# Bipolar expansion of the Coulomb interaction: where does the square root of a binomial come from, and when does the series converge?

## Question

I need the dipole–dipole and dipole–quadrupole couplings between two hydrogen-like centres: Rb Rydberg atoms beyond the Le Roy radius and, in rescaled units, two donors in a semiconductor. My starting point is the expansion of $1/|\mathbf R-\mathbf r_1+\mathbf r_2|$ in harmonics of all three vectors.

Coupling ranks $l_a$ and $l_b$ allows any rank from $|l_a-l_b|$ to $l_a+l_b$, so why does the formula contain just the highest one? Where do the factor $\binom{2L}{2l_a}^{1/2}$ and the sign $(-1)^{l_b}$ come from? And is the condition for convergence $r_1+r_2<R$ or $|\mathbf r_1-\mathbf r_2|<R$? I would like two derivations that do not lean on each other, with the assumptions of each.

## Answer

### Conventions and statement

The vector $\mathbf R$ points from centre A to centre B. Charge 1 sits at $\mathbf r_1$ measured from A, and charge 2 at $\mathbf r_2$ measured from B. The vector from charge 1 to charge 2 is then

$$\mathbf d=\mathbf R-\mathbf r_1+\mathbf r_2 .$$

I use Racah-normalised harmonics $C_{lm}=\sqrt{4\pi/(2l+1)}\,Y_{lm}$ with the Condon–Shortley phase. For $m\ge0$,

$$C_{lm}(\theta,\phi)=(-1)^m\sqrt{\frac{(l-m)!}{(l+m)!}}\;\sin^m\theta\;P_l^{(m)}(\cos\theta)\,e^{im\phi},\qquad C_{l,-m}=(-1)^mC_{lm}^*, \tag{1}$$

where $P_l^{(m)}$ is the $m$-th derivative of the Legendre polynomial. The regular solid harmonics $\mathcal R_{lm}(\mathbf r)=r^lC_{lm}(\hat{\mathbf r})$ are homogeneous polynomials of degree $l$ in $x,y,z$. Two of them are coupled with Clebsch–Gordan coefficients in the same phase convention:

$$[\mathcal R_{l_a}(\mathbf r_1)\times\mathcal R_{l_b}(\mathbf r_2)]_{LM}=\sum_{m_a,m_b}\langle l_am_a\,l_bm_b|LM\rangle\,\mathcal R_{l_am_a}(\mathbf r_1)\,\mathcal R_{l_bm_b}(\mathbf r_2).$$

From here on $L=l_a+l_b$ and $t=(r_1+r_2)/R$. The claim is that for $t<1$

$$\frac1{|\mathbf R-\mathbf r_1+\mathbf r_2|}=\sum_{l_a=0}^\infty\sum_{l_b=0}^\infty T_{l_al_b}, \tag{2}$$

with

$$T_{l_al_b}=\frac{(-1)^{l_b}}{R^{L+1}}\binom{2L}{2l_a}^{1/2}\sum_{M=-L}^{L}(-1)^MC_{L,-M}(\hat{\mathbf R})\,[\mathcal R_{l_a}(\mathbf r_1)\times\mathcal R_{l_b}(\mathbf r_2)]_{LM}, \tag{3}$$

and that the double series converges absolutely.

### Route 1: one-centre expansion and the lowering operator

The method is to expand in the single vector $\mathbf s=\mathbf r_1-\mathbf r_2$ and then split each solid harmonic of $\mathbf s$ by angular-momentum algebra.

**Step 1. Expand in $\mathbf s$.** We have $\mathbf d=\mathbf R-\mathbf s$, and the triangle inequality gives $s\le r_1+r_2<R$. Let $\gamma$ be the angle between $\mathbf s$ and $\mathbf R$. For $s<R$ the generating function of the Legendre polynomials gives

$$\frac1{|\mathbf R-\mathbf s|}=\sum_{L=0}^\infty\frac{s^L}{R^{L+1}}P_L(\cos\gamma).$$

The addition theorem of spherical harmonics reads $P_L(\cos\gamma)=\sum_MC_{LM}^*(\hat{\mathbf R})\,C_{LM}(\hat{\mathbf s})$. With the conjugation rule in (1) it turns the series into

$$\frac1{|\mathbf R-\mathbf s|}=\sum_{L=0}^\infty\frac1{R^{L+1}}\sum_M(-1)^MC_{L,-M}(\hat{\mathbf R})\,\mathcal R_{LM}(\mathbf r_1-\mathbf r_2). \tag{4}$$

The dependence on $\mathbf R$ now has its final form. It remains to separate $\mathbf r_1$ from $\mathbf r_2$.

**Step 2. Split the top component.** The $l$-th derivative of $P_l$ is the constant $(2l)!/(2^l\,l!)$, and $r\sin\theta\,e^{i\phi}=x+iy$. Equation (1) with $m=l$ therefore gives

$$\mathcal R_{ll}(\mathbf r)=c_l\,(x+iy)^l,\qquad c_l=(-1)^l\frac{\sqrt{(2l)!}}{2^l\,l!}. \tag{5}$$

This is a power of a linear function of $\mathbf r$, so the binomial theorem splits it:

$$\mathcal R_{LL}(\mathbf r_1-\mathbf r_2)=c_L\sum_{l_a+l_b=L}(-1)^{l_b}\binom L{l_a}(x_1+iy_1)^{l_a}(x_2+iy_2)^{l_b}.$$

Use (5) again to write each power as a solid harmonic. The signs and the powers of 2 in the three constants cancel because $l_a+l_b=L$, which leaves

$$\binom L{l_a}\frac{c_L}{c_{l_a}c_{l_b}}=\frac{L!}{l_a!\,l_b!}\cdot\frac{l_a!\,l_b!}{L!}\sqrt{\frac{(2L)!}{(2l_a)!\,(2l_b)!}}=\binom{2L}{2l_a}^{1/2}.$$

The coupled product with $M=L$ consists of the single term $m_a=l_a$, $m_b=l_b$, whose Clebsch–Gordan coefficient is 1. Hence

$$\mathcal R_{LL}(\mathbf r_1-\mathbf r_2)=\sum_{l_a+l_b=L}(-1)^{l_b}\binom{2L}{2l_a}^{1/2}[\mathcal R_{l_a}(\mathbf r_1)\times\mathcal R_{l_b}(\mathbf r_2)]_{LL}. \tag{6}$$

**Step 3. Lower $M$.** Introduce the total angular momentum, in units of $\hbar$,

$$\mathbf J=-i\,\mathbf r_1\times\nabla_1-i\,\mathbf r_2\times\nabla_2 .$$

On a function of $\mathbf s$ alone, $\nabla_1$ acts as $\nabla_s$ and $\nabla_2$ as $-\nabla_s$, so $\mathbf J$ acts as $-i\,\mathbf s\times\nabla_s$. For $J_-=J_x-iJ_y$ the ladder relation of the harmonics then gives

$$J_-\,\mathcal R_{LM}(\mathbf s)=\sqrt{(L+M)(L-M+1)}\;\mathcal R_{L,M-1}(\mathbf s).$$

By the definition of the Clebsch–Gordan coefficients, each coupled product of rank $L$ obeys the same relation under $J_-$, with the same factor. That factor is independent of $l_a$ and $l_b$ and is nonzero for $-L<M\le L$. Apply $J_-$ to (6) a total of $L-M$ times and divide by the accumulated factor. The result is the translation identity

$$\mathcal R_{LM}(\mathbf r_1-\mathbf r_2)=\sum_{l_a+l_b=L}(-1)^{l_b}\binom{2L}{2l_a}^{1/2}[\mathcal R_{l_a}(\mathbf r_1)\times\mathcal R_{l_b}(\mathbf r_2)]_{LM}. \tag{7}$$

Inserting (7) in (4) produces the terms (3), collected in groups of equal $L$.

This answers the first two questions. The polynomial $\mathcal R_{LM}(\mathbf s)$ has degree $L$, which fixes $l_a+l_b=L$, and it has rank $L$, which fixes the coupled rank at the same value. The square root is an ordinary binomial coefficient combined with the normalisation constants $c_l$. The sign arises because $\mathbf r_2$ enters $\mathbf s$ with a minus sign.

**Step 4. Remove the grouping.** To sum over $l_a$ and $l_b$ in any order we need absolute convergence. The addition theorem at $\gamma=0$ gives $\sum_m|C_{lm}|^2=1$. The products $\mathcal R_{l_am_a}(\mathbf r_1)\mathcal R_{l_bm_b}(\mathbf r_2)$ thus form a vector of norm $r_1^{l_a}r_2^{l_b}$. The Clebsch–Gordan transformation is unitary, so the rank-$L$ part of that vector has no greater norm. The Cauchy–Schwarz inequality for the sum over $M$ in (3) yields

$$|T_{l_al_b}|\le\binom{2L}{2l_a}^{1/2}\frac{r_1^{l_a}r_2^{l_b}}{R^{L+1}}. \tag{8}$$

Apply Cauchy–Schwarz once more, now to the $L+1$ terms of one group:

$$\sum_{l_a+l_b=L}|T_{l_al_b}|\le\frac{\sqrt{L+1}}{R^{L+1}}\left[\sum_{l_a+l_b=L}\binom{2L}{2l_a}r_1^{2l_a}r_2^{2l_b}\right]^{1/2}\le\frac{\sqrt{L+1}}{R}\,t^L .$$

The last step holds because the bracket contains the even-power terms of the binomial expansion of $(r_1+r_2)^{2L}$, and the omitted terms are non-negative. The series $\sum_L\sqrt{L+1}\,t^L$ converges for $t<1$ by the ratio test. This completes the first proof.

### Route 2: an integral over null vectors and a geometric series

The method is to write $1/d$ as an average of reciprocals of linear functions, expand those, and rotate the result. In steps 1 to 5 the $z$ axis lies along $\mathbf R$.

**Step 1. Linearise the denominator.** Define the complex vector

$$\mathbf w(u)=(i\cos u,\;i\sin u,\;1),\qquad\mathbf w\cdot\mathbf w=0,$$

where the dot product involves no complex conjugation. For any real vector $\mathbf d$ with $d_z>0$,

$$\frac1d=\frac1{2\pi}\int_0^{2\pi}\frac{du}{\mathbf w(u)\cdot\mathbf d}. \tag{9}$$

To prove this, let $\rho$ and $\phi_d$ be the cylindrical radius and azimuth of $\mathbf d$, so that $\mathbf w\cdot\mathbf d=d_z+i\rho\cos(u-\phi_d)$. Periodicity lets us shift $\phi_d$ away. The imaginary part of the integrand changes sign under $u\to u+\pi$ and integrates to zero. The real part contributes equally in the four quadrants, and the substitution $v=\tan u$ gives

$$\frac2\pi\int_0^{\pi/2}\frac{d_z\,du}{d_z^2+\rho^2\cos^2u}=\frac2\pi\int_0^\infty\frac{d_z\,dv}{d^2+d_z^2v^2}=\frac1d .$$

Our separation vector meets the condition, since $d_z=R-z_1+z_2\ge R-r_1-r_2>0$.

**Step 2. Expand the integrand.** With $\mathbf w\cdot\mathbf R=R$, the denominator is $R-\mathbf w\cdot\mathbf r_1+\mathbf w\cdot\mathbf r_2$. For a real vector with polar angles $\theta,\phi$,

$$|\mathbf w\cdot\mathbf r|^2=r^2\left[\cos^2\theta+\sin^2\theta\cos^2(\phi-u)\right]\le r^2 .$$

The geometric series and the binomial theorem therefore give

$$\frac1{\mathbf w\cdot\mathbf d}=\sum_{l_a,l_b}(-1)^{l_b}\binom L{l_a}\frac{(\mathbf w\cdot\mathbf r_1)^{l_a}(\mathbf w\cdot\mathbf r_2)^{l_b}}{R^{L+1}}.$$

Each term is bounded in modulus by $\binom L{l_a}r_1^{l_a}r_2^{l_b}/R^{L+1}$. These bounds are independent of $u$, and their sum is $\sum_Lt^L/R=1/(R-r_1-r_2)$. By the Weierstrass test the double series converges absolutely and uniformly in $u$, so it can be integrated term by term. Thus $1/d=\sum U_{l_al_b}$ with

$$U_{l_al_b}=\frac{(-1)^{l_b}}{R^{L+1}}\binom L{l_a}\frac1{2\pi}\int_0^{2\pi}(\mathbf w\cdot\mathbf r_1)^{l_a}(\mathbf w\cdot\mathbf r_2)^{l_b}\,du, \tag{10}$$

$$|U_{l_al_b}|\le\binom L{l_a}\frac{r_1^{l_a}r_2^{l_b}}{R^{L+1}}. \tag{11}$$

Convergence is now settled. What remains is to show that $U_{l_al_b}$ equals $T_{l_al_b}$.

**Step 3. Find the Fourier series of $(\mathbf w\cdot\mathbf r)^l$.** For $\sin\theta\ne0$ put $\mu=\cos\theta$ and $\eta=i\sin\theta\,e^{i(\phi-u)}$. Multiplying out shows that

$$\mathbf w\cdot\hat{\mathbf r}=\mu+i\sin\theta\cos(\phi-u)=\frac{(\mu+\eta)^2-1}{2\eta}.$$

Raise this to the power $l$ and expand the numerator, a polynomial of degree $2l$ in $\eta$, by Taylor's theorem:

$$(\mathbf w\cdot\hat{\mathbf r})^l=\sum_{m=-l}^l\frac{\eta^m}{2^l\,(l+m)!}\,\frac{d^{\,l+m}}{d\mu^{\,l+m}}(\mu^2-1)^l .$$

For $m\ge0$, Rodrigues' formula turns the derivative into $2^l\,l!\,P_l^{(m)}(\mu)$. The term then equals

$$\frac{l!}{(l+m)!}\,i^m\sin^m\theta\,P_l^{(m)}(\mu)\,e^{im(\phi-u)},$$

which by (1) is a multiple of $C_{lm}e^{-imu}$. The whole function is even in $\phi-u$, so $e^{-im(\phi-u)}$ has the same coefficient as $e^{im(\phi-u)}$. With $C_{lm}^*=(-1)^mC_{l,-m}$, both signs of $m$ combine into

$$(\mathbf w\cdot\mathbf r)^l=\sum_{m=-l}^l\frac{(-i)^m\,l!}{\sqrt{(l+m)!\,(l-m)!}}\;\mathcal R_{lm}(\mathbf r)\,e^{-imu}. \tag{12}$$

By continuity this holds on the $z$ axis too.

**Step 4. Integrate.** Insert (12) twice in (10). The average over $u$ keeps the terms with $m_b=-m_a$, for which the phases $(-i)^{m_a}$ and $(-i)^{m_b}$ cancel. Since $\binom L{l_a}\,l_a!\,l_b!=L!$, we obtain

$$U_{l_al_b}=\frac{(-1)^{l_b}\,L!}{R^{L+1}}\sum_m\frac{\mathcal R_{l_am}(\mathbf r_1)\,\mathcal R_{l_b,-m}(\mathbf r_2)}{\sqrt{(l_a+m)!\,(l_a-m)!\,(l_b+m)!\,(l_b-m)!}}, \tag{13}$$

where $|m|\le\min(l_a,l_b)$.

**Step 5. Recognise the coupling.** Represent $|l\,m\rangle$ by the normalised symmetric state of $2l$ spins $\tfrac12$, of which $l+m$ point up. It is a sum of $\binom{2l}{l+m}$ configurations with equal positive weights. The symmetric state of all $2L$ spins is $|L\,M\rangle$. For $M=m_a+m_b$ it contains every configuration of the product state $|l_am_a\rangle|l_bm_b\rangle$. Counting these configurations and dividing by the three normalisations gives

$$\langle l_am_a\,l_bm_b|LM\rangle=\left[\binom{2l_a}{l_a+m_a}\binom{2l_b}{l_b+m_b}\Big/\binom{2L}{L+M}\right]^{1/2}. \tag{14}$$

At $M=0$ this becomes

$$\langle l_a\,m\;l_b\,{-m}|L\,0\rangle=\binom{2L}{2l_a}^{-1/2}\frac{L!}{\sqrt{(l_a+m)!\,(l_a-m)!\,(l_b+m)!\,(l_b-m)!}}.$$

The dependence on $m$ is that of the weights in (13), so

$$U_{l_al_b}=\frac{(-1)^{l_b}}{R^{L+1}}\binom{2L}{2l_a}^{1/2}[\mathcal R_{l_a}(\mathbf r_1)\times\mathcal R_{l_b}(\mathbf r_2)]'_{L0}. \tag{15}$$

The prime records that the components refer to axes with $z$ along $\mathbf R$. The weights are proportional to one row of the orthogonal Clebsch–Gordan matrix, so their projection on every lower rank vanishes.

**Step 6. Rotate to general axes.** Let $\mathbf R$ have polar angles $\Theta,\Phi$ in a fixed frame. The primed axes are obtained from the fixed ones by the rotation with Euler angles $(\Phi,\Theta,0)$, whose matrices are

$$D^l_{mm'}=\langle l\,m|e^{-i\Phi J_z}e^{-i\Theta J_y}|l\,m'\rangle .$$

Solid harmonics transform as $\mathcal R'_{lm'}=\sum_mD^l_{mm'}\mathcal R_{lm}$. The product of two rotation matrices obeys the Clebsch–Gordan reduction

$$\sum_{m_a',m_b'}D^{l_a}_{m_am_a'}D^{l_b}_{m_bm_b'}\langle l_am_a'\,l_bm_b'|LM'\rangle=\sum_M\langle l_am_a\,l_bm_b|LM\rangle\,D^L_{MM'},$$

so the coupled product transforms with the single matrix $D^L$. Its column $M'=0$ is $D^L_{M0}=C^*_{LM}(\hat{\mathbf R})$, and therefore

$$[\mathcal R_{l_a}\times\mathcal R_{l_b}]'_{L0}=\sum_M(-1)^MC_{L,-M}(\hat{\mathbf R})\,[\mathcal R_{l_a}\times\mathcal R_{l_b}]_{LM}.$$

Substituting this in (15) gives $U_{l_al_b}=T_{l_al_b}$. This completes the second proof.

### What each route assumes

**Both routes** take the kernel $1/d$ in three-dimensional Euclidean space, real position vectors, and the conventions stated above. The direction chosen for $\mathbf R$ fixes the sign. Since $C_{LM}(-\hat{\mathbf R})=(-1)^LC_{LM}(\hat{\mathbf R})$, writing (3) with the vector from B to A replaces $(-1)^{l_b}$ by $(-1)^{l_a}$.

**Route 1** uses the Legendre generating function, the addition theorem and the ladder relations. Of the Clebsch–Gordan coefficients it needs their definition, their unitarity and the value 1 of the top one. It singles out no axis along $\mathbf R$. Identity (7) is an identity between polynomials and holds for all $\mathbf r_1$ and $\mathbf r_2$. The series summed in groups of equal $L$ therefore converges whenever $|\mathbf r_1-\mathbf r_2|<R$. The stronger premise $r_1+r_2<R$ is needed in step 4, where the groups are taken apart.

**Route 2** uses the integral (9), Rodrigues' formula, the explicit coefficients (14) and the rotation matrices. It uses neither the Legendre generating function nor (7). The premise $r_1+r_2<R$ enters at the start, where it secures $d_z>0$ and bounds the geometric series. In return the route gives (11). This bound is at least as tight as (8), because $\binom L{l_a}^2$ is one term of Vandermonde's sum for $\binom{2L}{2l_a}$. Summing (11) over the omitted terms bounds the truncation error:

$$\left|\frac1d-\sum_{l_a+l_b\le N}T_{l_al_b}\right|\le\frac{t^{N+1}}{R\,(1-t)}. \tag{16}$$

**The two convergence conditions** can be told apart with collinear charges. If $\mathbf r_1=z_1\hat{\mathbf R}$ and $\mathbf r_2=z_2\hat{\mathbf R}$, then (10) gives

$$T_{l_al_b}=\binom L{l_a}\frac{z_1^{l_a}(-z_2)^{l_b}}{R^{L+1}}.$$

- For $z_1=r_1$ and $z_2=-r_2$, every term attains the bound (11). The series is $\sum_Lt^L/R$ and diverges for $t\ge1$. No weaker condition on the three lengths guarantees convergence for all directions.
- For $z_1=z_2=r$, every group with $L\ge1$ sums to zero, and the grouped series gives $1/R$ for any $r$. The moduli in a group add up to $(2r/R)^L/R$, so absolute convergence is lost at $2r\ge R$.

Taking the groups apart, as in step 4 of Route 1, exposes this loss of absolute convergence. The figure shows the relative error of the double sum cut off at $l_a,l_b\le K$ against $t=2r/R$, for $z_1=z_2=r$ and three values of $K$. Although $|\mathbf r_1-\mathbf r_2|=0$ throughout, the curves cross close to $r_1+r_2=R$: below the crossing a higher cutoff reduces the error, and above it a higher cutoff makes the error larger.

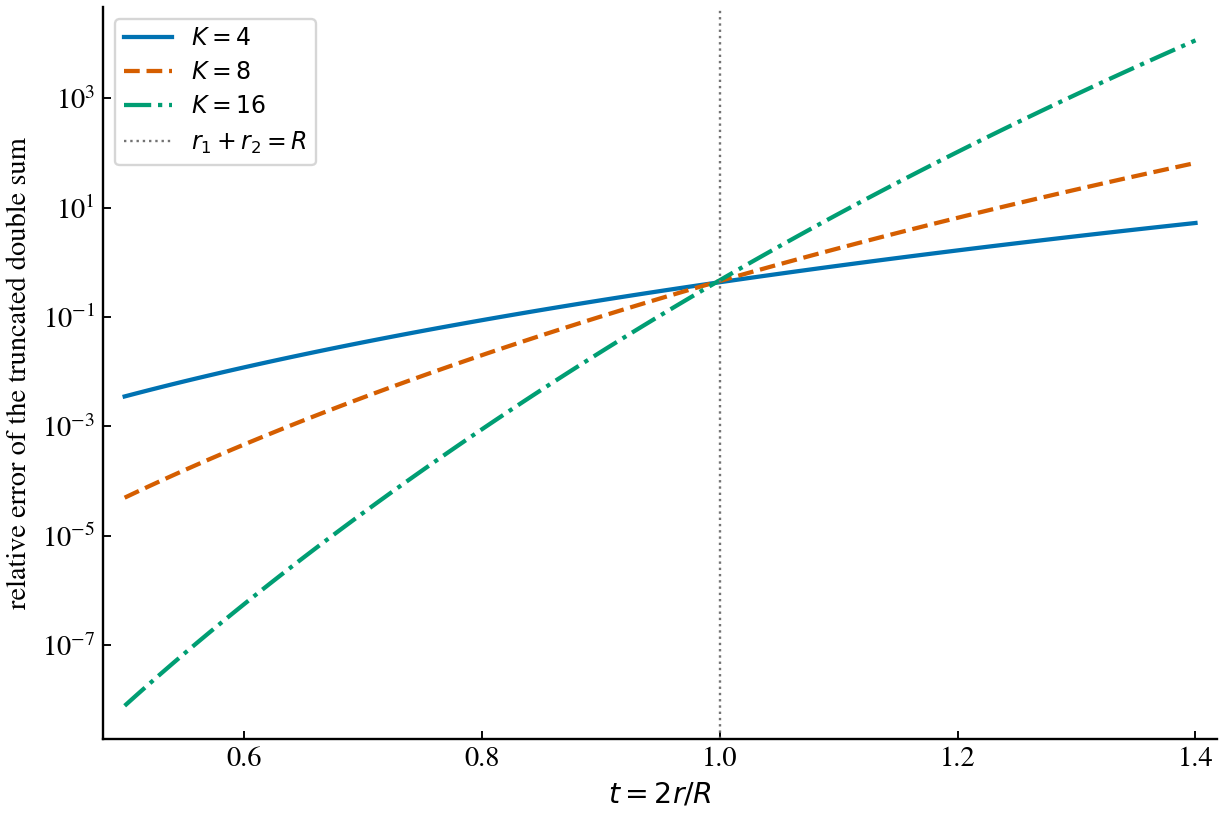

For two charge distributions confined to spheres about A and B whose radii add up to less than $R$, the bound (16) is uniform. The series can then be integrated term by term, which replaces each solid harmonic by the corresponding multipole moment.

### Application to two hydrogen-like centres

Model each centre as one electron of isotropic mass $m_*$ bound to a fixed point core of charge $+e$, in a uniform medium of relative permittivity $\varepsilon$. The interaction is electrostatic, spin is left out, and the two electrons are treated as distinguishable, one on each centre. The coupling constant and the Bohr radius are

$$\kappa=\frac{e^2}{4\pi\varepsilon_0\varepsilon},\qquad a=\varepsilon\,\frac{m_e}{m_*}\,a_0 .$$

The interaction between the centres is

$$V=\kappa\left[\frac1R-\frac1{|\mathbf R-\mathbf r_1|}-\frac1{|\mathbf R+\mathbf r_2|}+\frac1{|\mathbf R-\mathbf r_1+\mathbf r_2|}\right].$$

The second term removes from (2) all terms with $l_b=0$, and the third removes all with $l_a=0$. The term $T_{00}=1/R$ is thereby removed twice, and the core–core repulsion restores it once. For $t<1$ this leaves $V=\kappa\sum_{l_a,l_b\ge1}T_{l_al_b}$. With $z$ along $\mathbf R$, equation (13) gives the dipole–dipole and dipole–quadrupole terms

$$T_{11}=\frac{x_1x_2+y_1y_2-2z_1z_2}{R^3},\qquad T_{12}=\frac{3\left[z_1(3z_2^2-r_2^2)-2z_2(x_1x_2+y_1y_2)\right]}{2R^4}.$$

The term $T_{21}$ follows from $T_{12}$ by exchanging the labels 1 and 2 and reversing the sign.

**Matrix elements.** Return to fixed axes and take the circular states $|n\rangle$, which have principal quantum number $n$ and $l=m=n-1$:

$$\psi_n=\frac{(-1)^{n-1}(x+iy)^{n-1}e^{-r/(na)}}{\sqrt{I_n(na)}},$$

$$I_n(\lambda)=\int(x^2+y^2)^{n-1}e^{-2r/\lambda}\,d^3r=\pi n\,[(n-1)!]^2\,\lambda^{2n+1}.$$

Put $n'=n+l$. By (5), the element $q_l=\langle n'|\mathcal R_{ll}|n\rangle$ contains the integral $I_{n'}(\lambda)$ at $\lambda=2nn'a/(n+n')$. Dividing by the two normalisations gives

$$q_l=|c_l|\sqrt{\frac{n'}n}\;\frac{(n'-1)!}{(n-1)!}\,(na)^l\left(\frac{2\sqrt{nn'}}{n+n'}\right)^{2n'+1}. \tag{17}$$

The conjugation rule in (1) gives the reverse element, $\langle n|\mathcal R_{l,-l}|n'\rangle=(-1)^lq_l$.

In a pair state, the first label belongs to centre A. Let A go up from $n$ to $n+1$ while B comes down to $n$, either from $n+1$ or from $n+2$. The changes of $m$ select one term of (3) in each case: $(m_a,m_b)=(1,-1)$ in $T_{11}$ and $(1,-2)$ in $T_{12}$. By (14) the Clebsch–Gordan coefficients are $1/\sqrt6$ and $1/\sqrt{15}$, and they cancel the square roots of the binomials. The two couplings are

$$V_{dd}=\langle n+1,n|\kappa T_{11}|n,n+1\rangle=\frac{\kappa q_1^2}{R^3}\,C_{20}(\hat{\mathbf R})=\frac{\kappa q_1^2}{2R^3}\,(3\cos^2\Theta-1),$$

$$V_{dq}=\langle n+1,n|\kappa T_{12}|n,n+2\rangle=-\frac{\kappa q_1q_2}{R^4}\,C_{31}(\hat{\mathbf R})=\frac{\sqrt3\,\kappa q_1q_2}{4R^4}\,\sin\Theta\,(5\cos^2\Theta-1)\,e^{i\Phi}.$$

**The Le Roy radius.** These wavefunctions extend to infinity, so at any $R$ there is a probability $P$ of finding $r_1+r_2\ge R$, outside the range in which (2) was proved. The Le Roy radius is defined as

$$R_{\rm LR}=2\left(\langle r_1^2\rangle^{1/2}+\langle r_2^2\rangle^{1/2}\right).$$

Minkowski's inequality gives $\langle(r_1+r_2)^2\rangle\le R_{\rm LR}^2/4$, and Markov's inequality then gives $P\le(R_{\rm LR}/2R)^2$. The condition $R>R_{\rm LR}$ thus keeps $P$ below $1/4$ for any pair state with finite mean square radii.

For circular states $P$ has a closed form. Put both centres in the highest state used, $\nu=n+2$. The radial probability density is proportional to $r^{2\nu}e^{-2r/(\nu a)}$, a gamma distribution of shape $2\nu+1$ and scale $\nu a/2$. Hence $\langle r^2\rangle=\nu^2(\nu+1)(\nu+\tfrac12)a^2$. The sum of two independent radii has a gamma distribution of shape $4\nu+2$ and the same scale, so

$$P=e^{-\xi}\sum_{j=0}^{4\nu+1}\frac{\xi^j}{j!},\qquad\xi=\frac{2R}{\nu a}. \tag{18}$$

**Numbers.** For the Rydberg model I assume $\varepsilon=1$, $m_*=m_e$ and zero quantum defect. For the donor model I assume a relative permittivity of 12 and a mass of 0.2 $m_e$. The results belong to these models, not to Rb or to a particular semiconductor. The centres lie side by side, with $\Theta=\pi/2$ and $\Phi=0$. The Le Roy radius and $P$ refer to the pair state $|\nu,\nu\rangle$, and $h$ is Planck's constant.

| Quantity | Rydberg model | Donor model |
|---|---|---|
| $n$ | 50 | 1 |
| $a$ (nm) | 0.0529 | 3.18 |
| $q_1/a$ | 1780 | 0.745 |
| $q_2/a^2$ | 3.90 × 10⁶ | 0.775 |
| $R_{\rm LR}$ (nm) | 581 | 143 |
| $P$ at $R=R_{\rm LR}$ | 1.03 × 10⁻³⁰ | 4.24 × 10⁻⁴ |
| Chosen separation $R$ (nm) | 2000 | 200 |
| $V_{dd}/h$ (MHz) | −192 | −10.1 |
| $V_{dq}/h$ (MHz) | −9.68 | −0.145 |

Both separations exceed the Le Roy radius, so $P$ at those separations is smaller than the tabulated value. In this geometry the ratio of the two couplings is

$$\frac{V_{dq}}{V_{dd}}=\frac{\sqrt3}{2}\,\frac{q_2}{q_1R}.$$

It falls as $1/R$, and at the chosen separations it equals 0.0503 for the Rydberg model and 0.0143 for the donor model.